\section*{Solution key: variational bounds and truncation error of the $\mathbf{k}\cdot\mathbf{p}$ method}

\subsection*{Question}

The bands of a crystal are expanded about a wavevector $\mathbf{k}_0$ in the $N$ lowest cell-periodic functions found there.

\begin{enumerate}
\item[(a)] Derive the $\mathbf{k}\cdot\mathbf{p}$ matrix. (4 marks)
\item[(b)] Prove that its eigenvalues are upper bounds to the lowest $N$ bands, and that no bound rises when $N$ grows. (6 marks)
\item[(c)] Find the leading error of a band that is nondegenerate at $\mathbf{k}_0$. (5 marks)
\item[(d)] Show that the sum of the lowest $M$ bands, less the free-electron term, is concave in $\mathbf{q}=\mathbf{k}-\mathbf{k}_0$. Deduce how the summed error varies with $\mathbf{q}$. (6 marks)
\item[(e)] Illustrate the results for a plane-wave model of fcc aluminium expanded about L. (9 marks)
\end{enumerate}

\subsection*{Premises and conventions}

The one-electron Hamiltonian is $H=p^2/2m+V(\mathbf{r})$, with $m$ the free-electron mass and $V$ real, local, bounded and lattice-periodic. Spin is left out. Inner products are taken over one unit cell, and functions are normalised there. At each $\mathbf{k}$ the bands are numbered in ascending order, with degenerate levels repeated.

Under these premises the operator $H(\mathbf{k})$ defined in part (a) is self-adjoint on the periodic functions with square-integrable second derivatives. It is bounded below and has a discrete spectrum with a complete orthonormal set of eigenfunctions. Its domain does not depend on $\mathbf{k}$.

\subsection*{(a) The matrix}

A Bloch function is $\psi_{n\mathbf{k}}=e^{i\mathbf{k}\cdot\mathbf{r}}u_{n\mathbf{k}}$ with $u_{n\mathbf{k}}$ periodic. Since $\mathbf{p}\,e^{i\mathbf{k}\cdot\mathbf{r}}u=e^{i\mathbf{k}\cdot\mathbf{r}}(\mathbf{p}+\hbar\mathbf{k})u$, the periodic part obeys
\begin{equation}
H(\mathbf{k})u_{n\mathbf{k}}=E_n(\mathbf{k})u_{n\mathbf{k}},\qquad
H(\mathbf{k})=\frac{(\mathbf{p}+\hbar\mathbf{k})^2}{2m}+V .
\end{equation}
Put $\mathbf{k}=\mathbf{k}_0+\mathbf{q}$ and expand the square:
\begin{equation}
H(\mathbf{k}_0+\mathbf{q})=H(\mathbf{k}_0)+\frac{\hbar}{m}\,\mathbf{q}\cdot(\mathbf{p}+\hbar\mathbf{k}_0)+\frac{\hbar^2q^2}{2m}.
\label{split}
\end{equation}
Write $u_n=u_{n\mathbf{k}_0}$, $E_n=E_n(\mathbf{k}_0)$ and
\begin{equation}
\mathbf{p}_{nl}=\langle u_n|\mathbf{p}+\hbar\mathbf{k}_0|u_l\rangle=\langle\psi_{n\mathbf{k}_0}|\mathbf{p}|\psi_{l\mathbf{k}_0}\rangle .
\end{equation}
The matrix elements of (\ref{split}) are therefore
\begin{equation}
H_{nl}(\mathbf{q})=\Big(E_n+\frac{\hbar^2q^2}{2m}\Big)\delta_{nl}+\frac{\hbar}{m}\,\mathbf{q}\cdot\mathbf{p}_{nl}.
\label{matrix}
\end{equation}
Truncation keeps $n,l\le N$. The eigenvalues of the truncated matrix, in ascending order, are called $E^{(N)}_n(\mathbf{k})$.

\subsection*{(b) Upper bounds}

Fix $\mathbf{k}$ and $j\le N$. Let $\mathcal{W}_j$ be the span of the $j$ lowest eigenvectors of the truncated matrix, read as functions. A normalised $\phi\in\mathcal{W}_j$ satisfies
\begin{equation}
\langle\phi|H(\mathbf{k})|\phi\rangle\le E^{(N)}_j(\mathbf{k}),
\label{upper}
\end{equation}
because the left side is an average of the $j$ lowest truncated eigenvalues with nonnegative weights of unit sum.

Orthogonality to $u_{1\mathbf{k}},\dots,u_{j-1,\mathbf{k}}$ imposes $j-1$ linear conditions on the $j$ coefficients of $\phi$, so a normalised $\phi$ meeting them exists. Its expansion in eigenfunctions of $H(\mathbf{k})$ has coefficients $c_i$ with $i\ge j$, and
\begin{equation}
\langle\phi|H(\mathbf{k})|\phi\rangle=\sum_{i\ge j}E_i(\mathbf{k})|c_i|^2\ge E_j(\mathbf{k}).
\label{lower}
\end{equation}
Together, (\ref{upper}) and (\ref{lower}) give $E_j(\mathbf{k})\le E^{(N)}_j(\mathbf{k})$.

The same argument applies when the full operator is replaced by the matrix with $N+1$ functions, whose space contains the one spanned by $N$. Hence
\begin{equation}
E_j(\mathbf{k})\le E^{(N+1)}_j(\mathbf{k})\le E^{(N)}_j(\mathbf{k}),\qquad j\le N .
\label{hum}
\end{equation}
This is the Hylleraas--Undheim--MacDonald theorem for the $\mathbf{k}\cdot\mathbf{p}$ matrix. The bound can stay constant when a function is added, so the sequence is nonincreasing.

\subsection*{(c) Leading error}

Let $E_n$ be nondegenerate, $n\le N$, and let $\mathbf{q}$ tend to zero along a fixed direction. The term linear in $\mathbf{q}$ in (\ref{split}) is bounded relative to $H(\mathbf{k}_0)$, so the isolated eigenvalue has a convergent power series near $\mathbf{q}=0$ by the Kato--Rellich theorem. Rayleigh--Schr\"odinger theory gives its terms to second order:
\begin{equation}
E_n(\mathbf{k})=E_n+\frac{\hbar^2q^2}{2m}+\frac{\hbar}{m}\mathbf{q}\cdot\mathbf{p}_{nn}
+\frac{\hbar^2}{m^2}\sum_{l\ne n}\frac{|\mathbf{q}\cdot\mathbf{p}_{nl}|^2}{E_n-E_l}+O(q^3).
\end{equation}
The truncated matrix has the same diagonal and the same couplings among retained functions. Its series therefore has the same form with $l\le N$. Subtraction cancels every term except those with omitted $l$:
\begin{equation}
E^{(N)}_n(\mathbf{k})-E_n(\mathbf{k})=\frac{\hbar^2}{m^2}\sum_{l>N}\frac{|\mathbf{q}\cdot\mathbf{p}_{nl}|^2}{E_l-E_n}+O(q^3).
\label{error}
\end{equation}
Each denominator is positive, because $l>N\ge n$ and $E_n$ is nondegenerate. The sign agrees with (\ref{hum}). The error is of second order in $q$ when at least one omitted function has $\mathbf{q}\cdot\mathbf{p}_{nl}\ne0$; otherwise the second-order term vanishes.

\subsection*{(d) Concavity and the summed error}

Define $F_n(\mathbf{q})=E_n(\mathbf{k}_0+\mathbf{q})-\hbar^2q^2/2m$. By (\ref{split}) these are the ordered eigenvalues of
\begin{equation}
A(\mathbf{q})=H(\mathbf{k}_0)+\frac{\hbar}{m}\,\mathbf{q}\cdot(\mathbf{p}+\hbar\mathbf{k}_0),
\end{equation}
which is affine in $\mathbf{q}$. Take any $M$ orthonormal functions $\phi_i$ in the common domain. The matrix of $A$ in their span has eigenvalues $\mu_j\ge F_j$ by the argument of part (b), and its trace is $\sum_j\mu_j$. Thus
\begin{equation}
\sum_{i=1}^{M}\langle\phi_i|A(\mathbf{q})|\phi_i\rangle\ge\sum_{j=1}^{M}F_j(\mathbf{q}),
\end{equation}
with equality for the $M$ lowest eigenfunctions. The sum of bands is consequently a minimum over sets of functions:
\begin{equation}
S_M(\mathbf{q})=\sum_{j=1}^{M}F_j(\mathbf{q})=\min_{\{\phi_i\}}\sum_{i=1}^{M}\langle\phi_i|A(\mathbf{q})|\phi_i\rangle .
\end{equation}
For a fixed set the right-hand sum is affine in $\mathbf{q}$. A minimum of affine functions is concave, so $S_M$ is concave. For $M=1$ this makes $F_1$ concave by itself; the proof gives no such property for a single higher band.

Now take $M=N$. The trace of (\ref{matrix}) gives
\begin{equation}
\sum_{n=1}^{N}\Big(E^{(N)}_n(\mathbf{k})-\frac{\hbar^2q^2}{2m}\Big)=\sum_{n=1}^{N}\Big(E_n+\frac{\hbar}{m}\mathbf{q}\cdot\mathbf{p}_{nn}\Big),
\end{equation}
which is affine. The summed error
\begin{equation}
\Delta_N(\mathbf{q})=\sum_{n=1}^{N}\big[E^{(N)}_n(\mathbf{k})-E_n(\mathbf{k})\big]
\label{delta}
\end{equation}
is this affine function minus the concave $S_N$, and so it is convex. It is nonnegative by (\ref{hum}) and zero at $\mathbf{q}=0$. For $0\le\lambda\le1$ convexity gives $\Delta_N(\lambda\mathbf{q})\le\lambda\Delta_N(\mathbf{q})\le\Delta_N(\mathbf{q})$. The summed error therefore never falls along a ray leaving $\mathbf{k}_0$.

\subsection*{(e) Illustration: a model of fcc aluminium about L}

\paragraph{Model.} The lattice constant is assumed to be $a=$ 0.4 nm. The Fourier coefficients of $V$ are assumed to be $U=$ 0.2 eV for reciprocal vectors of type 111 and $W=$ 0.8 eV for type 200, and zero for all others. The energies below belong to this model. Wavevectors are in units of $2\pi/a$ and energies in units of
\begin{equation}
T=\frac{\hbar^2}{2m}\Big(\frac{2\pi}{a}\Big)^2,
\end{equation}
which equals 9.40 eV. Let $u=U/T$ and $w=W/T$.

The point L is $\mathbf{k}_0=(\frac12,\frac12,\frac12)$. The model space holds the eight plane waves with the smallest $|\mathbf{k}_0+\mathbf{G}|$. Their vectors $\mathbf{k}_0+\mathbf{G}$ are
\begin{itemize}
\item wave 1: $(\frac12,\frac12,\frac12)$, and wave 2: its negative;
\item waves $A_i$: $(\frac12,\frac12,-\frac32)$ and its permutations, and waves $B_i$: their negatives.
\end{itemize}
The proofs above carry over to this finite Hermitian matrix, since (\ref{split}) holds in a fixed set of plane waves.

\paragraph{Reduction by symmetry.} Take $\mathbf{q}=s(1,1,1)$, so that $\Gamma$ lies at $s=-\frac12$. The kinetic energies are $\frac34\pm3s+3s^2$ for waves 1 and 2, and $\frac{11}{4}\mp s+3s^2$ for $A_i$ and $B_i$. Exchanging each wave with its negative turns $s$ into $-s$, so the bands are even in $s$.

Let $A$ and $B$ be the normalised symmetric sums of the three $A_i$ and the three $B_i$. The couplings follow from differences of the vectors:
\begin{equation}
V_{12}=u,\quad V_{1A}=V_{2B}=\sqrt3\,w,\quad V_{1B}=V_{2A}=\sqrt3\,u,\quad V_{AB}=2u .
\end{equation}
Combinations whose amplitudes sum to zero over the $A_i$ and over the $B_i$ separately decouple from these four states. Their levels are $\frac{11}{4}+3s^2\pm\sqrt{s^2+u^2}$, each twice. At the value of $s$ used in the table they lie above the two lowest bands, so the four symmetric states suffice.

\paragraph{Levels at L.} At $s=0$ the odd states $(1-2)/\sqrt2$, $(A-B)/\sqrt2$ and the even states $(1+2)/\sqrt2$, $(A+B)/\sqrt2$ separate into the blocks
\begin{equation}
\left(\begin{array}{cc}\frac34-u&\sqrt3(w-u)\\ \sqrt3(w-u)&\frac{11}4-2u\end{array}\right),\quad
\left(\begin{array}{cc}\frac34+u&\sqrt3(w+u)\\ \sqrt3(w+u)&\frac{11}4+2u\end{array}\right).
\end{equation}
With $r_o^2=(1-\frac u2)^2+3(w-u)^2$ and $r_e^2=(1+\frac u2)^2+3(w+u)^2$, where $r_o,r_e>0$, their eigenvalues are
\begin{equation}
\varepsilon_{1,3}=\frac74-\frac{3u}2\mp r_o,\qquad \varepsilon_{2,4}=\frac74+\frac{3u}2\mp r_e .
\end{equation}
The lower and upper odd eigenvectors are $(\cos\alpha,-\sin\alpha)$ and $(\sin\alpha,\cos\alpha)$, with $\tan2\alpha=\sqrt3(w-u)/(1-\frac u2)$. The even ones have $\beta$ in place of $\alpha$, with $\tan2\beta=\sqrt3(w+u)/(1+\frac u2)$.

\paragraph{Couplings.} Write $(\hbar/m)\,\mathbf{q}\cdot\mathbf{p}_{nl}=T\,s\,D_{nl}$. The linear kinetic term joins the first odd to the first even state with strength $3s$, and the second odd to the second even state with strength $-s$. Hence
\begin{equation}
\begin{array}{l}
D_{12}=3\cos\alpha\cos\beta-\sin\alpha\sin\beta,\\
D_{14}=3\cos\alpha\sin\beta+\sin\alpha\cos\beta,\\
D_{23}=3\sin\alpha\cos\beta+\cos\alpha\sin\beta,\\
D_{34}=3\sin\alpha\sin\beta-\cos\alpha\cos\beta,
\end{array}
\end{equation}
and $D_{nl}=0$ between states of equal parity.

\paragraph{Bounds.} Here $N$ counts the symmetric functions alone, taken in the order $\varepsilon_1,\dots,\varepsilon_4$. At $|s|=$ 0.1, one fifth of the way from L to $\Gamma$, diagonalisation gives, in eV:

\begin{center}
\begin{tabular}{ccc}
$N$ & $E^{(N)}_1$ & $E^{(N)}_2$\\ \hline
1 & 7.0747 & --\\
2 & 4.4216 & 10.0291\\
3 & 4.4203 & 10.0272\\
4 & 4.4182 & 10.0243
\end{tabular}
\end{center}

Both columns fall with $N$, as (\ref{hum}) permits. The last row equals the two lowest eigenvalues of the eight-wave matrix.

\paragraph{Error order.} For $N=2$, parity leaves one omitted state in (\ref{error}) for band 1:
\begin{equation}
E^{(2)}_1-E_1=T s^2\,\frac{D_{14}^2}{\varepsilon_4-\varepsilon_1}+O(s^4).
\end{equation}
The cubic term is absent because both eigenvalues are even in $s$. The coefficient of $s^2$ is 0.476 eV. Diagonalisation at $s=$ 0.0005 gives an error divided by $s^2$ of 0.476 eV.

At $|s|=$ 0.1 the coupling $T|sD_{12}|$ is 2.80 eV, larger than the separation 0.301 eV of the two retained levels. The error of band 1 is then 3.36 meV, against 4.76 meV from the leading term. Adding the leading errors of both bands gives
\begin{equation}
\Delta_2=T s^2\Big(\frac{D_{14}^2}{\varepsilon_4-\varepsilon_1}+\frac{D_{23}^2}{\varepsilon_3-\varepsilon_2}\Big)+O(s^4).
\end{equation}
This leading term is 7.91 meV, and diagonalisation gives 8.22 meV.

The summed error $\Delta_2$ from diagonalisation is compared with its leading term as a function of $|s|$, for $a=$ 0.4 nm, $U=$ 0.2 eV and $W=$ 0.8 eV; the separate errors of the two bands are also plotted. The two results for $\Delta_2$ agree closely near L, but farther out the full error rises above the leading term, and band 2 contributes the larger part of it.

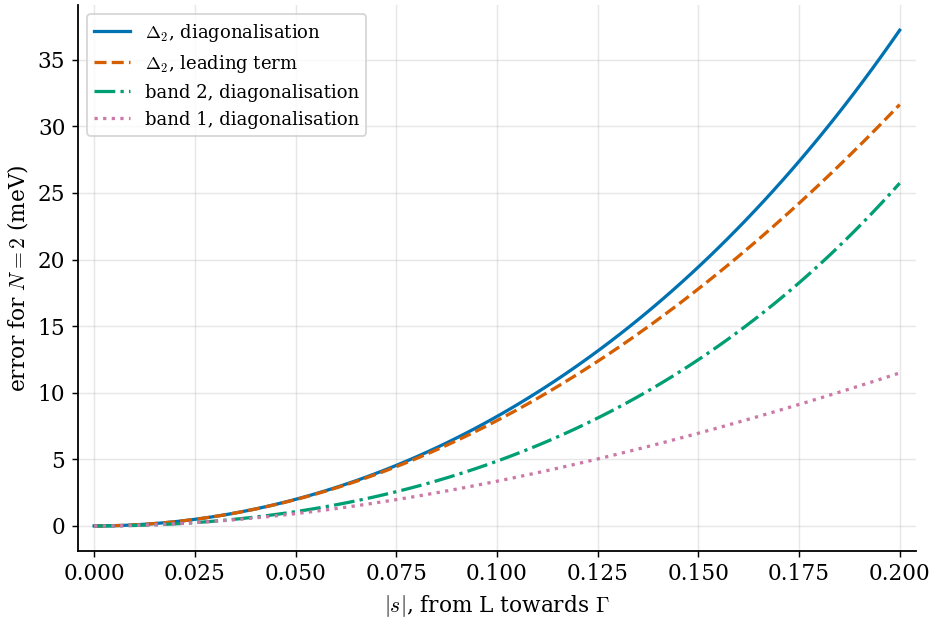

\paragraph{Concavity.} The sum $F_1+F_2$ is 13.8867 eV at L and 13.8784 eV at $s=\pm$0.1. Its value at the midpoint exceeds the mean of the end values, as concavity requires. For band 2 alone, $F_2$ is 7.0940 eV at L and 9.7422 eV at the two ends. The midpoint lies below the mean, so $F_2$ is not concave, although the sum is.